\section*{Order-parameter decay and correlation length after an Ising chain quench}

\subsection*{Model and premises}

Consider an infinite, isolated chain of spins $1/2$ with the Hamiltonian
\begin{equation}
H(g)=-J\sum_j\left(\sigma^x_j\sigma^x_{j+1}+g\,\sigma^z_j\right),\qquad J>0 .
\end{equation}
The $\sigma$ are Pauli matrices. The coupling $J$ aligns neighbouring spins along $x$, and the dimensionless transverse field $g$ flips them. Distances are counted in lattice spacings, so velocities are in sites per unit time. The premises are the following.
\begin{enumerate}
\item At $t=0$ the field jumps from $g_0$ to $g_1\neq g_0$. The state is continuous across this sudden change, called a quench, and then evolves under $H(g_1)$.
\item Both fields lie in the ordered phase: $0\le g_0<1$ and $0<g_1<1$.
\item The initial state is the ground state of $H(g_0)$ with positive magnetisation along $x$. Its connected correlations decay exponentially with distance.
\item For the time-dependent results, either $g_1<g_0$ or $g_1<1/\sqrt2$. This condition supplies the bound in Step 4.
\end{enumerate}
The quantities sought are the order parameter and the two-point correlation,
\begin{equation}
m(t)=\langle\sigma^x_j(t)\rangle,\qquad
C(\ell,t)=\langle\sigma^x_0(t)\,\sigma^x_\ell(t)\rangle .
\end{equation}

\subsection*{Step 1: Turn the spins into free fermions}

On a finite chain, whose length is afterwards sent to infinity, define the Jordan--Wigner string $S_j=\prod_{i<j}\sigma^z_i$. Attach two operators to the bond between sites $j$ and $j+1$:
\begin{equation}
a_j=S_j\sigma^y_j,\qquad b_j=S_{j+1}\sigma^x_{j+1}.
\end{equation}
They are Hermitian, square to one and anticommute with each other; such operators are called Majorana fermions. The Pauli algebra gives $\sigma^x_j\sigma^x_{j+1}=-ia_jb_j$ and $\sigma^z_j=-ib_{j-1}a_j$, so $H=iJ\sum_j a_j(b_j-g\,b_{j-1})$. The Heisenberg equations are therefore linear:
\begin{equation}
\hbar\dot a_j=2J(b_j-g\,b_{j-1}),\qquad
\hbar\dot b_j=-2J(a_j-g\,a_{j+1}).
\end{equation}
Collect all $a_j$ and $b_j$ in a column $w$ and write these equations as $i\hbar\dot w=hw$. We represent a translation-invariant matrix by its $2\times2$ Fourier transform, with the convention $h_{jl}=\int_{-\pi}^{\pi}e^{ik(j-l)}h(k)\,dk/2\pi$. Then
\begin{equation}
h(k)=\varepsilon N(\theta),\qquad
N(\theta)=\begin{pmatrix}0&ie^{i\theta}\\-ie^{-i\theta}&0\end{pmatrix},\qquad
\varepsilon e^{i\theta}=2J\left(1-ge^{-ik}\right).
\end{equation}
Because $N$ is traceless and $N^2=1$, the eigenvalues of $h(k)$ are $\pm\varepsilon$. The number $1-ge^{-ik}$ lies on a circle of radius $g$ about $1$, so $|\theta|\le\arcsin g<\pi/2$, with equality at $\cos k=g$. The angle $\theta$ is smooth, periodic and odd in $k$.

Write $\theta_0$ and $\theta_1$ for the angles at $g_0$ and $g_1$. After the quench, the excitation energy and the group velocity are
\begin{equation}\label{eq:band}
\varepsilon_k=2J\sqrt{1+g_1^2-2g_1\cos k},\qquad
v_k=\frac1\hbar\frac{d\varepsilon_k}{dk}=\frac{2J}{\hbar}\sin\theta_1 .
\end{equation}
The largest speed is thus $v_{\max}=2Jg_1/\hbar$.

\subsection*{Step 2: Project the old state on the new modes}

Define the covariance matrix $G_{\mu\nu}=\langle w_\mu w_\nu\rangle-\delta_{\mu\nu}$. The component of $w$ along the eigenvector with eigenvalue $+\varepsilon$ oscillates as $e^{-i\varepsilon t/\hbar}$ and annihilates a quasiparticle of wave number $k$. The component with eigenvalue $-\varepsilon$ creates one at $-k$. In this eigenbasis the diagonal entries of $G(k)$ are $1-2n_k$ and $2n_{-k}-1$, where $n_k$ is the occupation of mode $k$.

A ground state contains no quasiparticles, so its $G$ is $\mathrm{diag}(1,-1)$ in its own eigenbasis. By premise 1, it follows that $G(k,0)=N(\theta_0)$. At later times
\begin{equation}
G(t)=UG(0)U^\dagger,\qquad U=e^{-iht/\hbar},
\end{equation}
with $h$ taken at $g_1$. Hence $G(t)^2=1$. The eigenvectors of the new $h(k)$ are the columns of
\begin{equation}
V=\frac1{\sqrt2}\begin{pmatrix}e^{i\theta_1}&e^{i\theta_1}\\-i&i\end{pmatrix}.
\end{equation}
With $\Delta_k=\theta_1-\theta_0$, matrix multiplication gives
\begin{equation}\label{eq:G}
V^\dagger G(k,t)V=\begin{pmatrix}
\cos\Delta_k& i\sin\Delta_k\,e^{-2i\varepsilon_kt/\hbar}\\
-i\sin\Delta_k\,e^{2i\varepsilon_kt/\hbar}&-\cos\Delta_k\end{pmatrix}.
\end{equation}
The off-diagonal entries describe quasiparticles created in pairs $(k,-k)$. The diagonal entries give constant occupations:
\begin{equation}\label{eq:cos}
1-2n_k=\cos\Delta_k=
\frac{1+g_0g_1-(g_0+g_1)\cos k}
{\sqrt{1+g_0^2-2g_0\cos k}\,\sqrt{1+g_1^2-2g_1\cos k}} .
\end{equation}
The numerator is at least $(1-g_0)(1-g_1)>0$. Therefore $\cos\Delta_k$ is positive, and its logarithm is smooth and even in $k$.

\subsection*{Step 3: Write the correlation as a determinant}

Since $(\sigma^x_j)^2=1$, the two-point operator is a product over the bonds between its ends:
\begin{equation}
\sigma^x_0\sigma^x_\ell=\prod_{j=0}^{\ell-1}(-ia_jb_j).
\end{equation}
This product is unchanged when all $\sigma^x_j$ are reversed. It thus has the same expectation value in both ordered ground states, namely that in the fermion vacuum. The vacuum is a Gaussian state, and a quadratic Hamiltonian keeps it Gaussian, so Wick's theorem applies. It gives $C$ as the Pfaffian of $-iG_\ell$, where $G_\ell$ is the $2\ell\times2\ell$ block of $G$ on these bonds. The square of a Pfaffian is the determinant, and so
\begin{equation}\label{eq:det}
C^4=\det\left(G_\ell^2\right).
\end{equation}
Let $P$ project on the $\ell$ bonds and let $Q=1-P$ project on the rest of the chain. From $G_\ell=PGP$ and $G^2=1$ we obtain
\begin{equation}
G_\ell^2=P-K,\qquad K=PGQGP=(QGP)^\dagger(QGP).
\end{equation}
The matrix $K$ has no negative eigenvalues, and it measures the correlations between the interval and its exterior. Using $\ln\det=\mathrm{tr}\ln$ and expanding the logarithm,
\begin{equation}\label{eq:series}
\ln|C|=\frac14\,\mathrm{tr}\ln(1-K)=-\frac14\sum_{p=1}^{\infty}\frac{\mathrm{tr}\,K^p}{p}.
\end{equation}

\subsection*{Step 4: Bound the series}

To take limits term by term, we need the eigenvalues of $K$ to stay below a fixed number smaller than one. Let $Z$ act as $N(0)$ on every bond. It is Hermitian and unitary, and it commutes with $P$. Equation~\eqref{eq:G} shows that $(ZG+GZ)/2$ is, at each $k$, the unit matrix times
\begin{equation}
\cos\theta_1\cos\Delta_k+\sin\theta_1\sin\Delta_k\cos\frac{2\varepsilon_kt}{\hbar}
\;\ge\;\eta,\qquad
\eta=\min_k\cos\left(|\theta_1|+|\Delta_k|\right).
\end{equation}
At fixed $k$ the angles $\theta_0$ and $\theta_1$ have the same sign, and $|\theta|$ grows with $g$. For $g_1<g_0$ the sum $|\theta_1|+|\Delta_k|$ equals $|\theta_0|<\pi/2$. For $g_1>g_0$ it is at most $2\arcsin g_1$, which is below $\pi/2$ when $g_1<1/\sqrt2$. Premise 4 therefore ensures $\eta>0$.

For a unit vector $\psi$ within the interval, the Cauchy--Schwarz inequality gives
\begin{equation}
\|G_\ell\psi\|\ge\mathrm{Re}\,\langle Z\psi,G\psi\rangle\ge\eta .
\end{equation}
Every eigenvalue of $K$ is consequently at most $1-\eta^2$, and $\mathrm{tr}\,K^p\le2\ell(1-\eta^2)^p$. After division by $\ell$, the series \eqref{eq:series} converges uniformly in $\ell$ and $t$.

\subsection*{Step 5: Count the pairs in phase space}

Let $\ell$ and $t$ grow at a fixed ratio. In the Fourier representation the position operator is $X=i\,d/dk$, and the two bands move it according to
\begin{equation}
e^{\pm i\varepsilon_kt/\hbar}\,X\,e^{\mp i\varepsilon_kt/\hbar}=X\pm v_kt .
\end{equation}
The commutator of $X/\ell$ with a smooth function of $k$ is of order $1/\ell$, which makes $1/\ell$ a semiclassical parameter. Two theorems then apply. Their conditions hold because $h(k)$ and $G(k,0)$ are smooth and periodic and the bands are separated, $\varepsilon_k\ge2J(1-g_1)>0$.

Egorov's theorem states that, to leading order, a smooth function of $X/\ell$ evolves by following the trajectories $x\pm v_kt$ in the two bands. Weyl's trace formula states that the trace of a product of such operators and functions of $k$, with one factor confined to a region of size $\ell$, is the integral over $dx\,dk/2\pi$ of the trace of the corresponding $2\times2$ matrices. The remainder is $o(\ell)$, meaning that its ratio to $\ell$ tends to zero.

The sharp edges of $P$ are handled by rounding them over $\delta\ell$ sites. This changes $\mathrm{tr}\,K^p$ by at most a constant times $p\,\delta\ell$, and we send $\delta\to0$ after $\ell\to\infty$.

Under the trace, the time evolution can be moved from $G$ to $P$. Let $\chi(x)$ be one for $0<x<\ell$ and zero elsewhere, and put $\chi_\pm=\chi(x\pm v_kt)$. In the band basis $U^\dagger PU$ becomes $\mathrm{diag}(\chi_+,\chi_-)$, while $G(0)$ is Eq.~\eqref{eq:G} at $t=0$. Multiplying the five factors of $K$ and using $\chi_\pm(1-\chi_\pm)=0$ gives
\begin{equation}
U^\dagger KU\;\longrightarrow\;\sin^2\Delta_k
\begin{pmatrix}\chi_+(1-\chi_-)&0\\0&\chi_-(1-\chi_+)\end{pmatrix}.
\end{equation}
A pair created at $x$ thus contributes when one member is inside the interval and the other is outside. As functions of $x$, $\chi_+$ and $\chi_-$ are windows of length $\ell$ displaced by $2|v_k|t$. Each extends beyond the other by $\min(\ell,2|v_k|t)$, so
\begin{equation}
\mathrm{tr}\,K^p=2\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,
\min(\ell,2|v_k|t)\,\sin^{2p}\Delta_k+o(\ell).
\end{equation}
Insert this in Eq.~\eqref{eq:series} and use $-\sum_p\sin^{2p}\Delta_k/p=2\ln\cos\Delta_k$. The integrand is even, and $v_k\ge0$ for $0\le k\le\pi$. The result is
\begin{equation}\label{eq:main}
\ln|C(\ell,t)|=\int_0^\pi\frac{dk}{\pi}\,\min(\ell,2v_kt)\,\ln\cos\Delta_k+o(\ell).
\end{equation}

\subsection*{Step 6: Read off the decay rate and the horizon}

For $\ell>2v_{\max}t$ the minimum equals $2v_kt$ for every mode. The leading term of Eq.~\eqref{eq:main} is then $-2t/\tau$, independent of $\ell$, with
\begin{equation}\label{eq:tau}
\frac1\tau=-\int_0^\pi\frac{dk}{\pi}\,v_k\ln\cos\Delta_k>0 .
\end{equation}
To connect this with $m(t)$, use the Lieb--Robinson bound. For nearest-neighbour interactions and an initial state obeying premise 3, it implies $|C-m^2|\le Ae^{-\kappa(\ell-ut)}$ with positive constants $A$, $\kappa$ and $u$. Choose $\ell=rt$ with $r>2v_{\max}$ and $\kappa(r-u)>2/\tau$. The difference $C-m^2$ then falls faster than $C$ itself, so $m^2/C\to1$. Halving the exponent gives, for $t\to\infty$,
\begin{equation}\label{eq:m}
|m(t)|=\exp\left[t\int_0^\pi\frac{dk}{\pi}\,v_k\ln\cos\Delta_k+o(t)\right]=e^{-t/\tau+o(t)} .
\end{equation}

For $\ell<2v_{\max}t$, the fastest modes enter Eq.~\eqref{eq:main} with the weight $\ell$ in place of the larger $2v_kt$. Since $\ln\cos\Delta_k<0$ for $0<k<\pi$, $|C|$ then exceeds $m^2$ by an exponentially large factor. The two regimes meet at the horizon
\begin{equation}
\ell_{\mathrm H}=2v_{\max}t .
\end{equation}
The factor two arises because the members of a pair travel in opposite directions.

\subsection*{Step 7: Find the stationary correlation length}

Now let $t\to\infty$ at fixed $\ell$. The energy $\varepsilon_k$ is strictly monotonic on each half of the zone, so the oscillating entries of Eq.~\eqref{eq:G} drop out of the Fourier integrals by the Riemann--Lebesgue lemma. What remains is $G(k)=\cos\Delta_k\,N(\theta_1)$.

Listing all $a_j$ before all $b_j$ leaves $G_\ell$ with two off-diagonal blocks, $iT$ and $-iT^\dagger$. Here $T$ is an $\ell\times\ell$ Toeplitz matrix: its entries depend on $j-l$ and are the Fourier coefficients of $e^{i\theta_1}\cos\Delta_k$. Equation~\eqref{eq:det} becomes $|C|=|\det T|$.

The function $e^{i\theta_1}\cos\Delta_k$ is smooth, has no zeros and does not wind around the origin, because $|\theta_1|<\pi/2$. These are the conditions of Szeg\H{o}'s limit theorem, which gives
\begin{equation}
\ln\det T=\ell\int_{-\pi}^{\pi}\frac{dk}{2\pi}\left(\ln\cos\Delta_k+i\theta_1\right)+O(1).
\end{equation}
The odd function $\theta_1$ integrates to zero. Hence $|C(\ell,\infty)|\propto e^{-\ell/\xi}$ at large $\ell$, with
\begin{equation}\label{eq:xi}
\frac1\xi=-\int_{-\pi}^{\pi}\frac{dk}{2\pi}\ln\cos\Delta_k
=-\int_{-\pi}^{\pi}\frac{dk}{2\pi}\ln(1-2n_k).
\end{equation}
This step rests on premises 1 to 3 and does not use premise 4. It agrees with Eq.~\eqref{eq:main} in the limit $t/\ell\to\infty$.

\subsection*{Numerical illustration}

Take a quench from $g_0=0$ to $g_1=0.5$, which satisfies all four premises. Put $s=\sqrt{1-g_1^2}$ and $\lambda=\varepsilon_k/2J$. Equation~\eqref{eq:cos} reduces to
\begin{equation}
\cos\Delta_k=\frac{1-g_1\cos k}{\lambda}=\frac{\lambda^2+s^2}{2\lambda}.
\end{equation}

For the correlation length, note that $\ln(1+q^2-2q\cos k)=-2\sum_{p\ge1}q^p\cos(pk)/p$ has zero mean over $k$ when $|q|<1$. Thus $\ln\lambda$ has zero mean. With $q=g_1/(1+s)$ we also have $1-g_1\cos k=(1+q^2-2q\cos k)/(1+q^2)$, and Eq.~\eqref{eq:xi} gives
\begin{equation}
\frac1\xi=\ln(1+q^2)=\ln\frac{2}{1+s},\qquad \xi=14.4\ \text{sites}.
\end{equation}

For the decay rate, substitute $v_k\,dk=(2J/\hbar)\,d\lambda$ in Eq.~\eqref{eq:tau} and integrate:
\begin{equation}
\frac1\tau=-\frac{2J}{\pi\hbar}
\left[\lambda\ln\frac{\lambda^2+s^2}{2\lambda}-\lambda+2s\arctan\frac{\lambda}{s}\right]_{1-g_1}^{1+g_1}.
\end{equation}
The logarithm vanishes at both limits, and the two arctangents differ by $\arcsin g_1$. Therefore
\begin{equation}
\frac1\tau=\frac{4J}{\pi\hbar}\left(g_1-s\arcsin g_1\right)=0.0593\,\frac{J}{\hbar}.
\end{equation}

As a check, evaluate the determinant \eqref{eq:det} numerically from Eq.~\eqref{eq:G} for $\ell=22$. At $t=5\,\hbar/J$ and $t=8\,\hbar/J$ this separation lies beyond the horizon, and $|C|$ equals 0.519 and 0.363, respectively. Half the drop in $\ln|C|$ divided by the elapsed time is $0.0596\,J/\hbar$, within 3 percent of the asymptotic rate.

The correlation at fixed separation follows the line $-2t/\tau$ until the horizon arrives, at $t=11\,\hbar/J$, and then levels off towards the stationary value $-\ell/\xi$. The curve is the leading term of Eq.~\eqref{eq:main} for $\ln|C|$, plotted against time for $\ell=22$ and the quench from $g_0=0$ to $g_1=0.5$. The two values of the determinant lie below it by nearly the same small amount, about 0.06, which belongs to the remainder that the leading term omits.

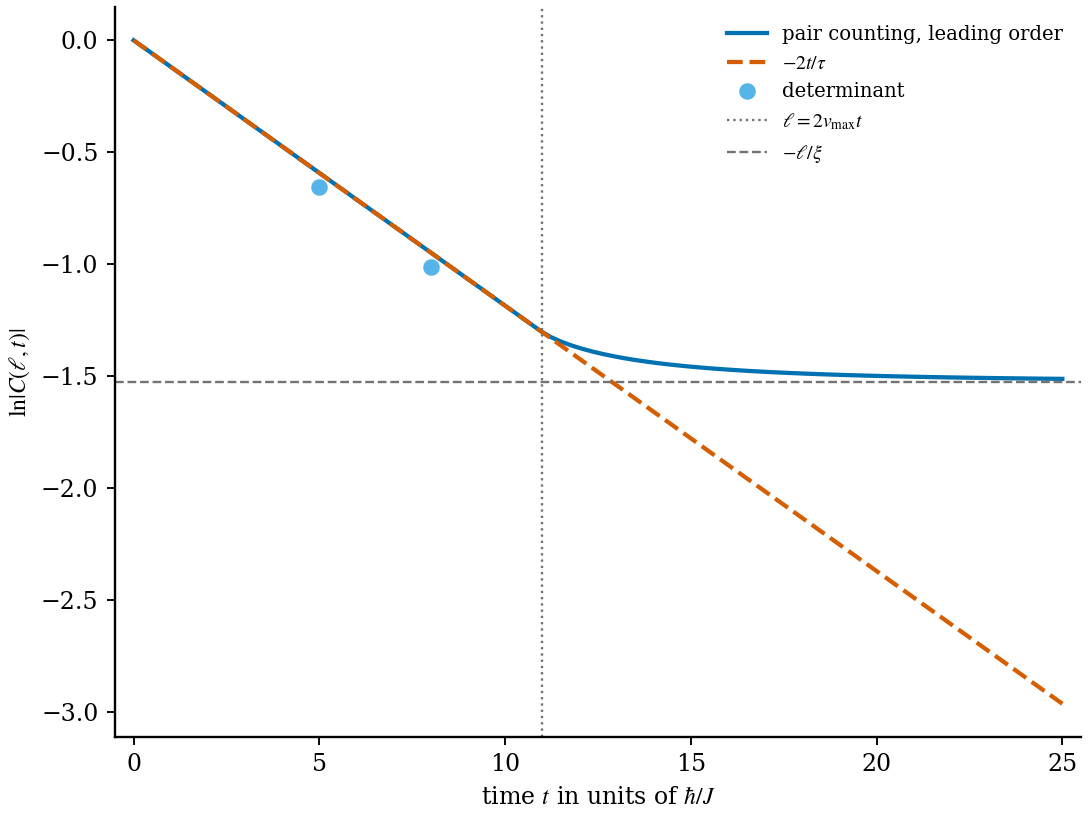

For a model chain with an assumed coupling $J=1$~meV and an assumed spacing of 10~nm, the order parameter decays with the time constant $\tau=11.1$~ps. The largest quasiparticle speed is 15.2~nm/ps, so the horizon has reached 337~nm at $t=\tau$. The stationary correlation length of this model is 144~nm.